# Counting Kekulé structures by peak-to-valley paths

**The claim.** A benzenoid is a cycle of the honeycomb lattice together with all vertices and edges inside it. Vertices stand for carbon atoms and edges for σ bonds. A Kekulé structure is a perfect matching: a set of edges (the double bonds) that meets each vertex exactly once. Their number is $K$.

Draw the benzenoid with one of the three edge directions vertical. A *peak* is a vertex with no neighbour above it, a *valley* one with no neighbour below it. A path is *monotone* if each of its steps goes down. Suppose there are $n$ peaks and $n$ valleys, and let $W_{ij}$ be the number of monotone paths from peak $i$ to valley $j$. Then

$$K=|\det W| .$$

The absolute value removes the dependence on how peaks and valleys are numbered.

**Which vertices can be peaks.** Call a vertex a *roof* if its slanted edges go down and its vertical edge, if present, goes up. Call it a *cup* if its slanted edges go up and its vertical edge, if present, goes down. Each edge joins a roof to a cup. Each vertex lies on a hexagon of the benzenoid, so it has at least two edges, and at least one of them is slanted. A cup therefore has a neighbour above and is no peak. Hence the peaks are the roofs without a vertical edge, and likewise the valleys are the cups without one.

**Why equal numbers are needed.** Let $V$ be the set of vertical edges. It pairs all roofs that are not peaks with all cups that are not valleys:

$$\#\text{roofs}-\#\text{peaks}=|V|=\#\text{cups}-\#\text{valleys}.$$

A perfect matching needs as many roofs as cups, hence as many peaks as valleys. If these numbers differ, $K=0$.

## Route 1: disjoint paths

**From a Kekulé structure to paths.** Let $M$ be a perfect matching, and keep the edges that lie in exactly one of $M$ and $V$. A peak or valley then keeps one edge, its slanted edge in $M$. Any other vertex keeps no edge if its double bond is vertical, and otherwise keeps two, one slanted and one vertical.

Start at a peak. The kept slanted edge leads down to a cup, the kept vertical edge leads down from there to a roof, and so on. The walk descends at each step, so it cannot close, and it ends where a vertex keeps one edge. That end is not a peak, because a peak has no neighbour above, so it is a valley. A closed component is impossible for the same reason: traversed from a roof along its slanted edge, it would descend forever. The kept edges thus form $n$ monotone paths, no two sharing a vertex, which join all peaks to all valleys.

**And back.** Given such a disjoint system, put a double bond on each slanted edge of the paths and on each vertical edge whose ends lie off the paths. A vertex on a path meets exactly one slanted path edge. A vertex off the paths is neither peak nor valley, so it has a vertical edge. The other end of that edge is also off the paths, since a path that visits a roof other than a peak arrives by its vertical edge, and one that visits a cup other than a valley leaves by its vertical edge. The result is a perfect matching, and the two constructions undo each other. So $K$ is the number of disjoint systems.

**What the determinant counts.** Expand

$$\det W=\sum_{\sigma}\operatorname{sgn}(\sigma)\prod_i W_{i\sigma(i)} .$$

This is a sum over all systems $(P_1,\dots,P_n)$ in which $P_i$ runs from peak $i$ to valley $\sigma(i)$, each with weight $\operatorname{sgn}\sigma$. The paths may meet.

If some do, take the smallest $i$ whose path meets another, the first vertex $v$ on $P_i$ that lies on another path, and the smallest $j\neq i$ with $v$ on $P_j$. Exchange the parts of $P_i$ and $P_j$ below $v$. This multiplies $\sigma$ by a transposition and reverses the sign. The new system leads to the same $i$, $v$ and $j$: paths with smaller index are untouched and still meet nothing, and the part of $P_i$ above $v$ still meets no other path, because a descending path does not revisit a vertex. A second exchange therefore restores the original. Intersecting systems cancel in pairs, and

$$\det W=\sum_{\text{disjoint systems}}\operatorname{sgn}(\sigma).$$

**Why no signs survive.** It remains to show that all disjoint systems have the same $\sigma$. Draw a horizontal line through the centres of a row of hexagons. Its intersection with the benzenoid consists of segments, here called *chords*, each running from boundary to boundary. Each vertical edge is crossed by exactly one chord. The benzenoid fills a disc, so a chord cuts it into two parts: one adjoining the chord from above, one from below.

Monotone paths cross a chord downwards. None can return to the upper part, since the chord is the sole passage. Hence the number of crossings is

$$\#\text{peaks in the upper part}-\#\text{valleys in the upper part},$$

which is the same for every disjoint system.

Now delete all vertical edges. What remains are horizontal zigzag rows of alternating roofs and cups. Each path that visits a row uses one slanted edge of it, entering at the roof and leaving at the cup. These edges share no vertices, so the $k$-th entry from the left leaves at the $k$-th exit from the left. The entries come from peaks and chords in a fixed left-to-right order and in fixed numbers. The exits go to valleys and chords, again in fixed order and numbers. So a path that enters a row with a given rank leaves it through a determined chord with a determined rank, or at a determined valley. Following a peak down row by row fixes its valley. Thus $\sigma$ is common to all disjoint systems, and $|\det W|=K$.

## Route 2: elimination in the adjacency matrix

**Kekulé structures as terms of a determinant.** Let $B$ have a row for each roof and a column for each cup, with $B_{rs}=1$ if $r$ and $s$ are joined and $0$ otherwise. With equal numbers of roofs and cups, the nonzero terms of $\det B$ correspond one to one to Kekulé structures, and each is $\pm1$. The claim $K=|\det B|$ needs equal signs.

**Equal signs from a count of vertices.** Superpose two Kekulé structures. Where they differ they form cycles in which their double bonds alternate. Let one such cycle have length $L$ and enclose $h$ hexagons and $m$ vertices. It and its interior have $L+m$ vertices and $(6h+L)/2$ edges, so Euler's formula for a disc gives

$$L+m-\frac{6h+L}{2}+h=1\quad\Longrightarrow\quad \frac L2=2h+1-m .$$

In either structure the vertices of the cycle are matched along the cycle. The $m$ enclosed vertices are then matched among themselves, so $m$ is even and $L/2$ is odd. The permutation leading from one structure to the other is a product of cycles of lengths $L/2$. Cycles of odd length are even permutations, so the two terms have equal sign. Hence $K=|\det B|$.

**Eliminating the vertical edges.** List the peaks first among the rows and the valleys first among the columns. List the other roofs and cups in the order of the vertical edges that pair them, from top to bottom. Then

$$B=\begin{pmatrix}P&Q\\ R&1+N\end{pmatrix}.$$

The unit matrix records the vertical edges. The blocks $P$, $Q$, $R$ and $N$ record slanted edges: peak to valley, peak to other cup, other roof to valley, other roof to other cup. An entry $N_{ef}=1$ means that a slanted edge leads from the lower end of vertical edge $e$ to the upper end of vertical edge $f$. Then $f$ lies one level below $e$, so $N$ is strictly upper triangular. Therefore $\det(1+N)=1$, the series for the inverse terminates, and block elimination gives

$$\det B=\det S,\qquad S=P-Q(1+N)^{-1}R=P-QR+QNR-QN^2R+\cdots$$

**Reading the series.** $P_{ij}$ counts monotone paths from peak $i$ to valley $j$ with no vertical edge, $(QR)_{ij}$ those with one, $(QNR)_{ij}$ those with two, and so on. So $S_{ij}$ counts the paths that $W_{ij}$ counts, each with the sign $(-1)^{\nu}$, where $\nu$ is its number of vertical edges.

**Removing the signs.** Number the zigzag rows of the lattice downwards. A slanted edge stays in its row and a vertical edge leads to the next. A path from peak $i$ in row $r_i$ to valley $j$ in row $s_j$ thus has $\nu=s_j-r_i$, whatever its course. Hence

$$S_{ij}=(-1)^{r_i}(-1)^{s_j}W_{ij},\qquad \det S=\pm\det W ,$$

and $K=|\det B|=|\det S|=|\det W|$.

**A case in which the signs differ.** Build phenanthrene from a first hexagon, a second to its right and a third to the upper right of the second. The peaks are the tops of the first and third hexagons, one row apart. The valleys are the bottoms of the first and second. The two matrices are

$$W=\begin{pmatrix}2&1\\ 1&3\end{pmatrix},\qquad S=\begin{pmatrix}−2&−1\\ 1&3\end{pmatrix}.$$

The paths from the first peak have one vertical edge, those from the second have two, so one row changes sign. Both determinants have absolute value $5$, the number of Kekulé structures of phenanthrene.

## What each route assumes

**Common premises.** The graph is a benzenoid as defined above, drawn with vertical edges, with equal numbers of peaks and valleys. The result counts matchings. It uses no bond energies and no resonance integrals.

**Route 1** assumes that monotone paths cannot close, which permits the exchange of path ends, and that a chord separates the benzenoid, which fixes $\sigma$. The second premise is where the absence of holes enters. The route uses neither $B$ nor the lengths of cycles.

**Route 2** assumes that each face inside a cycle is a hexagon and that the inside is a disc. These premises enter through Euler's formula and give $K=|\det B|$. The elimination assumes that the vertical edges can be ordered by level, and the removal of signs that $\nu$ depends on the end points alone. The route uses neither disjoint systems nor the exchange of path ends.

## Closed forms

**Path numbers for a hexagonal outline.** Take a benzenoid of hexagonal outline with $c$ hexagons along its top side, $a$ along its upper left side and $b$ along its upper right side, opposite sides being equal. Each hexagon below the top row has a neighbour at its upper left or upper right, so its top vertex has a vertical edge. The $c$ peaks are therefore the tops of the top row, and by symmetry there are $c$ valleys at the bottom.

Measure horizontal positions in half-widths of a hexagon. Numbered from the left, peak $i$ lies at $2i$ and valley $j$ at $2j+b-a$. A path between them has $a+b$ slanted steps, each of $\pm1$. Its number of steps to the left is $a+i-j$, so

$$W_{ij}=\binom{a+b}{a+i-j}.$$

**No such path leaves the benzenoid.** After $m$ slanted steps the position $x$ satisfies $x\ge 2i-m\ge 2-m$. Since $a+b-m$ steps remain, it also satisfies $x\ge 2j-2a+m\ge 2-2a+m$. These two bounds are the upper and lower left sides of the outline. Reflection gives the right sides.

**Parallelograms.** For $c=1$ the outline is a parallelogram of $a\times b$ hexagons with one peak and one valley, and

$$K=\binom{a+b}{a}.$$

**Hexagons.** For general $c$ the determinant is

$$K=\prod_{i=1}^{a}\prod_{j=1}^{b}\prod_{k=1}^{c}\frac{i+j+k-1}{i+j+k-2}.$$

To prove it, carry out the product over $i$, which telescopes, and then the one over $j$. With $k$ shifted by one, the right-hand side becomes

$$F_c(a,b)=\prod_{k=0}^{c-1}\frac{(a+b+k)!\,k!}{(a+k)!\,(b+k)!}.$$

Let $D_c(a,b)=\det W$, with $D_0=1$. For $c\ge2$ the Desnanot–Jacobi identity, applied to the first and last rows and columns, reads

$$D_cD_{c-2}=D_{c-1}^2-D_{c-1}(a+1,b-1)\,D_{c-1}(a-1,b+1),$$

where arguments not shown are $(a,b)$. For $F$ the factorials cancel to

$$\frac{F_cF_{c-2}}{F_{c-1}^2}=\frac{(a+b+c-1)(c-1)}{(a+c-1)(b+c-1)},$$

$$\frac{F_{c-1}(a+1,b-1)\,F_{c-1}(a-1,b+1)}{F_{c-1}^2}=\frac{ab}{(a+c-1)(b+c-1)} .$$

The two fractions add up to 1, because $(a+b+c-1)(c-1)+ab=(a+c-1)(b+c-1)$. So $F$ obeys the same recursion for $a,b\ge1$. For $a=0$ or $b=0$ the matrix is triangular with unit diagonal, and $D_c=1=F_c$. For $c=0$ and $c=1$ the two agree directly. Since $F_{c-2}\neq0$, induction on $c$ gives $D_c=F_c$ for all $a,b\ge0$.

The plot below shows $K$ on a logarithmic scale against $c$ for three fixed pairs $a,b$; the points are the benzenoids, and the lines continue the product formula between whole values of $c$. For $a=b=1$, a single straight row of hexagons, $K$ is only $c+1$, while the larger outlines gain structures much faster. At $c=6$ the three values are 7, 28 and 336.

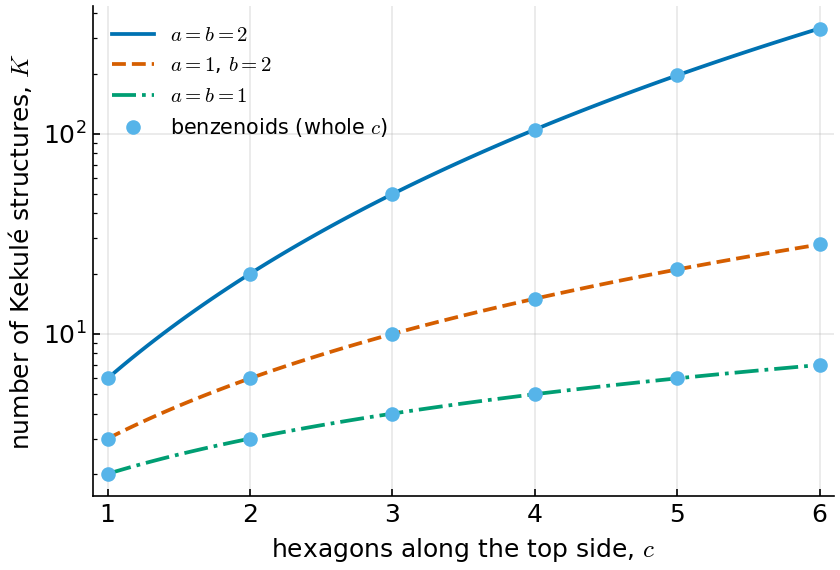

## Pyrene in two drawings

**One peak.** Pyrene is the $2\times2$ parallelogram. Draw it with one hexagon on top, two in the middle and one at the bottom. A path takes two steps to the left and two to the right in any order, so

$$K=\binom42=6.$$

**Two peaks.** Turn the molecule by 60° so that two hexagons lie above two others, the lower pair shifted to the right. This is the hexagonal outline with $a=1$, $b=2$, $c=2$:

$$W=\begin{pmatrix}3&1\\ 3&3\end{pmatrix},\qquad \det W=6.$$

The matrix depends on the drawing. The absolute value of its determinant does not, since $K$ belongs to the graph.

**A count without paths or signs.** Give the eight cups of pyrene the weights $x^{1},x^{2},x^{4},\dots,x^{2^7}$. For each roof, add the weights of its neighbours, and multiply the eight sums. A term of the product picks one neighbour for each roof. Eight powers of two add up to $2^8-1$ exactly when all are different, because that number has eight binary ones. The coefficient of $x^{2^8-1}$ therefore counts the choices that use each cup once, which are the Kekulé structures. It equals $6$.

**Coronene.** With $a=b=c=2$ the diagonal entries of $W$ are $\binom42$ and the others $\binom41=\binom43$. Hence $K=\binom42^2-\binom41\binom43=20$, as the triple product also gives.